Is a large source resistance enough to measure the snapback branch of a latch-up structure?

I want to trace the snapback branch of a latch-up test structure, the part of the I–V curve between triggering and holding on which the voltage falls as the current rises. My curve tracer has a source resistance R = 1000 Ω, and the cable puts C = 100 pF across the device. For an estimate I take a model device whose branch has the slope −r, with an assumed r = 50 Ω, and I represent its internal inertia by an assumed series inductance L = 1000 nH.

Since R is 20 times r, the load line crosses the branch once. Does that mean the operating point will stay at the crossing? If not, should I raise R further? I would like to see the smallest model that settles this, and how much of the answer depends on that model.

Answer

With your values the operating point does not stay at the crossing, and raising R makes it leave faster. For a branch of slope −r with series inductance L, stability needs two conditions,

R > r and C < L/(rR).

Your model device meets the first, but the cable capacitance is 5.0 times the limit set by the second. Both conditions follow from a circuit with two variables, which can be solved in closed form.

1. The circuit

A source of constant voltage Vₛ feeds a node through R. The capacitance C and the device both connect this node to ground. Let V be the node voltage and I the current flowing from the node into the device. The cable is taken as a lumped capacitor, and R, C, r and L are positive constants.

Over some range of currents, let the static characteristic of the device be the straight line V₀ − rI. The inductance in series with it makes the current take time to respond to a change of voltage. Kirchhoff's laws give

C dV/dt = (Vₛ − V)/R − I,
L dI/dt = V − (V₀ − rI).

For R ≠ r there is one steady state on this line, with the current

I₀ = (Vₛ − V₀)/(R − r).

This is the load-line crossing, and we choose Vₛ so that it lies inside the straight range. Neither C nor L appears in I₀, so the load-line construction carries no information about their effect.

Write v and i for the deviations of V and I from the steady state. Subtracting the steady equations leaves

C dv/dt = −v/R − i,   (1)
L di/dt = v + ri.   (2)

These equations hold as long as the current stays in the straight range. I call the operating point stable if every sufficiently small deviation decays to zero.

2. Why one variable is too few

Set C = 0. Equation (1) becomes v = −Ri, and (2) becomes

L di/dt = −(R − r)i.

The deviation decays when R > r. This is the rule you had in mind, and it is the stability condition of the circuit without its cable.

Set L = 0 instead. Equation (2) becomes v = −ri, and (1) becomes

C dv/dt = (1/r − 1/R)v.

Now the deviation grows when R > r, whatever the value of C. In each reduced circuit the remaining storage element sets the time scale and has no influence on the sign of the rate. A threshold in C therefore needs both elements, and (1) and (2) form the smallest model that has one.

3. The stability conditions

For the column vector (v, i), equations (1) and (2) have the coefficient matrix A with first row (−1/(RC), −1/C) and second row (1/L, r/L). Solutions proportional to exp(st) exist when s is an eigenvalue of A, that is, when

s² − 2σs + D = 0,   (3)

where

σ = ½ [r/L − 1/(RC)],
D = (1 − r/R)/(LC).

The two roots are s = σ ± √(σ² − D). Their sum is 2σ and their product is D.

If the roots are real, both are negative precisely when their product is positive and their sum is negative. If they are a complex pair, D is positive and their common real part is σ. In either case all deviations decay if and only if D > 0 and σ < 0, which means

R > r and C < L/(rR).   (4)

The two conditions guard against different motions. For R < r the product D is negative, so one root is real and positive, and the current runs away from the crossing without oscillating. For R > r, raising C through L/(rR) carries a complex pair of roots into the right half-plane, and an oscillation begins to grow.

Solved for R, the conditions describe a window:

r < R < L/(rC).   (5)

The window is open if C < L/r². For C ≥ L/r² no source resistance gives a stable point.

4. The motion in closed form

Define

κ = ½ [r/L + 1/(RC)],
ω² = D − σ² = 1/(LC) − κ².

With E the 2 × 2 unit matrix, multiplying out gives (A − σE)² = −ω²E. The even and odd powers in the exponential series then sum separately, and for ω² > 0

exp(At) = exp(σt) [E cos ωt + (A − σE) (sin ωt)/ω].

Start with the node voltage at its steady value and the current displaced by a small amount i₀. The second column of this matrix gives

i(t) = i₀ exp(σt) [cos ωt + (κ/ω) sin ωt],
v(t) = −[i₀/(Cω)] exp(σt) sin ωt.   (6)

The deviation oscillates at the frequency f = ω/(2π) under the envelope exp(σt). For ω² < 0, replace cos ωt by cosh |ω|t and (sin ωt)/ω by (sinh |ω|t)/|ω|.

5. Why a larger R makes the oscillation grow faster

Multiply (1) by v and (2) by i, and add. The cross terms cancel:

d/dt (½Cv² + ½Li²) = ri² − v²/R.   (7)

The negative slope feeds the deviation at the rate ri², and the source resistor drains it at the rate v²/R. Since Vₛ is constant, the deviations see R in parallel with C. At a given voltage amplitude, a larger R therefore drains less.

At the limit C = L/(rR), with R > r, we have σ = 0 and ω² = r(R − r)/L². Equation (2) gives v = L di/dt − ri, so the averages over a period, written ⟨…⟩, obey

⟨v²⟩ = (r² + ω²L²)⟨i²⟩ = rR⟨i²⟩.

The two terms on the right of (7) then cancel on average, as they must for an oscillation of constant amplitude.

The second condition can also be written RC < L/r. If v is held at zero, equation (2) makes the current deviation grow with the time constant L/r. The time constant RC, with which the source recharges the cable, has to be shorter than this. As R → ∞, σ rises to r/(2L), which is positive: in this model an ideal current source fails to hold the branch for any C > 0.

6. Your numbers

All the results here belong to the model device with the assumed r and L.

The two time constants are RC = 100 ns and L/r = 20 ns, so the second condition fails. The capacitance limit at your source resistance is

L/(rR) = 20 pF.

Equation (6) applies with σ = 2.00 × 10⁷ s⁻¹ and f = 15.2 MHz. The envelope grows by a factor of 3.73 in each period. A disturbance small enough to remain in the straight range is amplified 1000 times in 345 ns.

Changing one quantity at a time from your setting gives the following.

• Raise R to 10000 Ω. The oscillation, at 15.4 MHz, grows by a factor e in 40.8 ns, compared with 50 ns before.

• Cut C to 10 pF. The oscillation, at 48.9 MHz, decays by a factor e in 40 ns. The point is stable.

• Lower R to 100 Ω. The oscillation, at 10.5 MHz, decays by a factor e in 40 ns. The point is stable.

• Lower R to 40 Ω, below r. The roots are real, and the growing mode increases by a factor e in 84.7 ns without oscillating.

With your cable, the window (5) runs from 50 Ω to 200 Ω. It would close at a capacitance L/r² = 400 pF.

You can also keep the tracer and the cable as they are and put a resistor R₁ between the end of the cable and the device, on the premise that all of C lies on the tracer's side of R₁. In (2), r is then replaced by r − R₁, so that

σ = ½ [(r − R₁)/L − 1/(RC)],
D = [1 + (R₁ − r)/R]/(LC).

For R₁ > r we have σ < 0 and D > 0 for every R and C. With R₁ = 100 Ω the deviation decays by a factor e in 33.3 ns. The steady device voltage is recovered from the node voltage as V − R₁I.

7. Comparison with a general device

Now give the device any number of internal variables, and describe it near its operating point by an impedance Z(s): a current deviation proportional to exp(st) goes with the voltage deviation v = Z(s)i. Take three premises:

(a) Z is a rational function with real coefficients and has no pole with Re s ≥ 0.
(b) Z(0) = −r, the static slope.
(c) As s → +∞ along the real axis, Z tends to a positive constant or to +∞.

Equation (1) is unchanged and reads (1/R + sC)v = −i. The modes of the circuit are therefore given by

F(s) = 1 + Z(s)(1/R + sC) = 0.   (8)

The two-variable model has Z = −r + sL, which meets all three premises and turns (8) into LC times equation (3).

By (a), F is continuous on the positive real axis, and by (c) it is positive for large s. If F is negative anywhere on that axis or at the origin, the intermediate value theorem gives a positive real root, and with it a growing mode.

First, F(0) = 1 − r/R. This is negative for R < r, while for R = r there is a mode at s = 0 that does not decay. So R > r is necessary for every device of this class.

Second, by (b) and continuity there is an s₁ > 0 at which Z is still negative. There

F(s₁) = 1 − |Z(s₁)|(1/R + s₁C) < 1 − s₁C |Z(s₁)|.

Hence the circuit is unstable for every R once

C > 1/(s₁|Z(s₁)|).   (9)

For every such device there is thus a capacitance beyond which no source resistance, however high, holds the branch.

For Z = −r + sL, the product s₁|Z(s₁)| is largest at s₁ = r/(2L), and (9) becomes C > 4L/r², or 1600 pF with your values. This is the capacitance at which ω² passes through zero for R → ∞, so that the growing roots become real. The closed solution shows that the window has already shut at a quarter of this capacitance, because it also counts the growing oscillations that an argument on the real axis does not detect.

8. What depends on the series inductance

The value L/(rR) of the limit belongs to the form Z = −r + sL. To see how it changes with the form of the inertia, take a device with one internal variable x, such as a stored charge expressed as an equivalent current, that follows the current with a lag τ:

τ dx/dt = i − x,
v = Rₕi − (Rₕ + r)x.

Here x is a deviation from the steady state, and Rₕ > 0 is the resistance the device shows before x has had time to move. In a steady state x = i and v = −ri, as required. Eliminating x gives

Z(s) = −r + sL/(1 + sτ), with L = τ(Rₕ + r).

This device meets premises (a) to (c), and to first order in s it has the same impedance as the series model. Multiplying (8) by 1 + sτ gives

τRₕC s² + [τ(1 + Rₕ/R) − rC] s + (1 − r/R) = 0.

By the argument used for (3), it is stable if and only if R > r and C < Cₘₐₓ, where

Cₘₐₓ = (τ/r)(1 + Rₕ/R) = L/(rR) + (τ/r)(1 − r/R).   (10)

For τ → 0 at fixed L, this returns the conditions (4). For finite τ and R > r the added term is positive, so (4) is sufficient for this device, and the necessary limit is the larger one in (10). That limit still falls as R rises, now toward τ/r.

With the same r and L and an assumed lag τ = 2 ns, we have Rₕ = 450 Ω. The limit is Cₘₐₓ = 58 pF at your source resistance and 40 pF with an ideal current source, both below the 100 pF of your cable. At fixed L we have Rₕ = L/τ − r, so the premise Rₕ > 0 restricts the lag to τ < L/r = 20 ns. Within this range, solving (10) for τ shows that your unmodified setup holds this device on its branch if and only if

τ > (rC − L/R)/(1 − r/R) = 4.21 ns.

The stability limits (4) and (10) are plotted against R, starting at R = r, for r = 50 Ω, L = 1000 nH and τ = 2 ns; each device is stable only below its curve. Both curves fall from L/r² = 400 pF and pass below the capacitance of your cable, at 200 Ω for the series inductance and at 300 Ω for the device with the lag. The form of the inertia decides whether the limit keeps falling or levels off at τ/r, but your setting lies above both curves, and raising R lowers both.

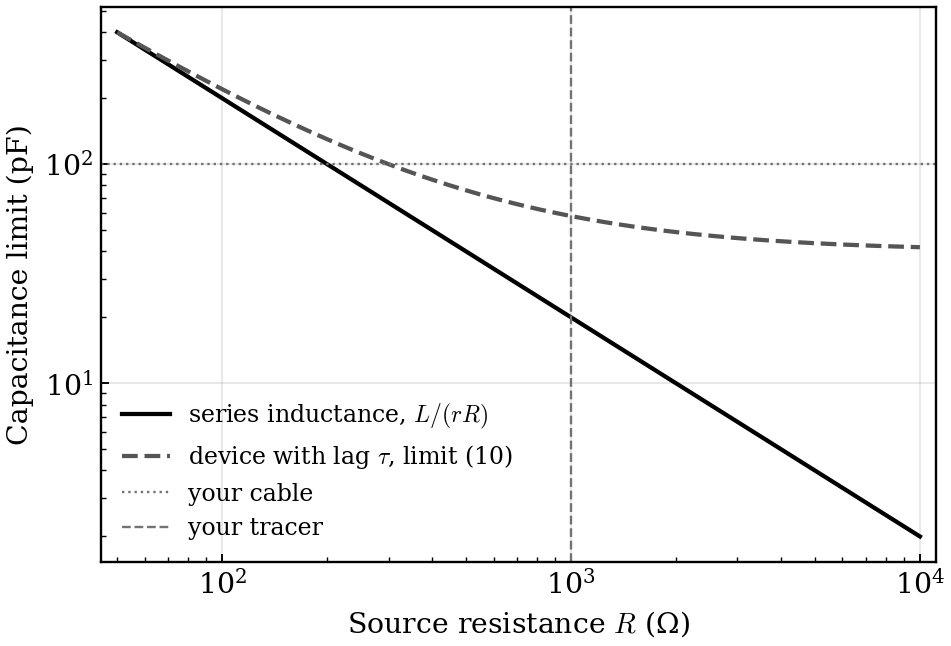

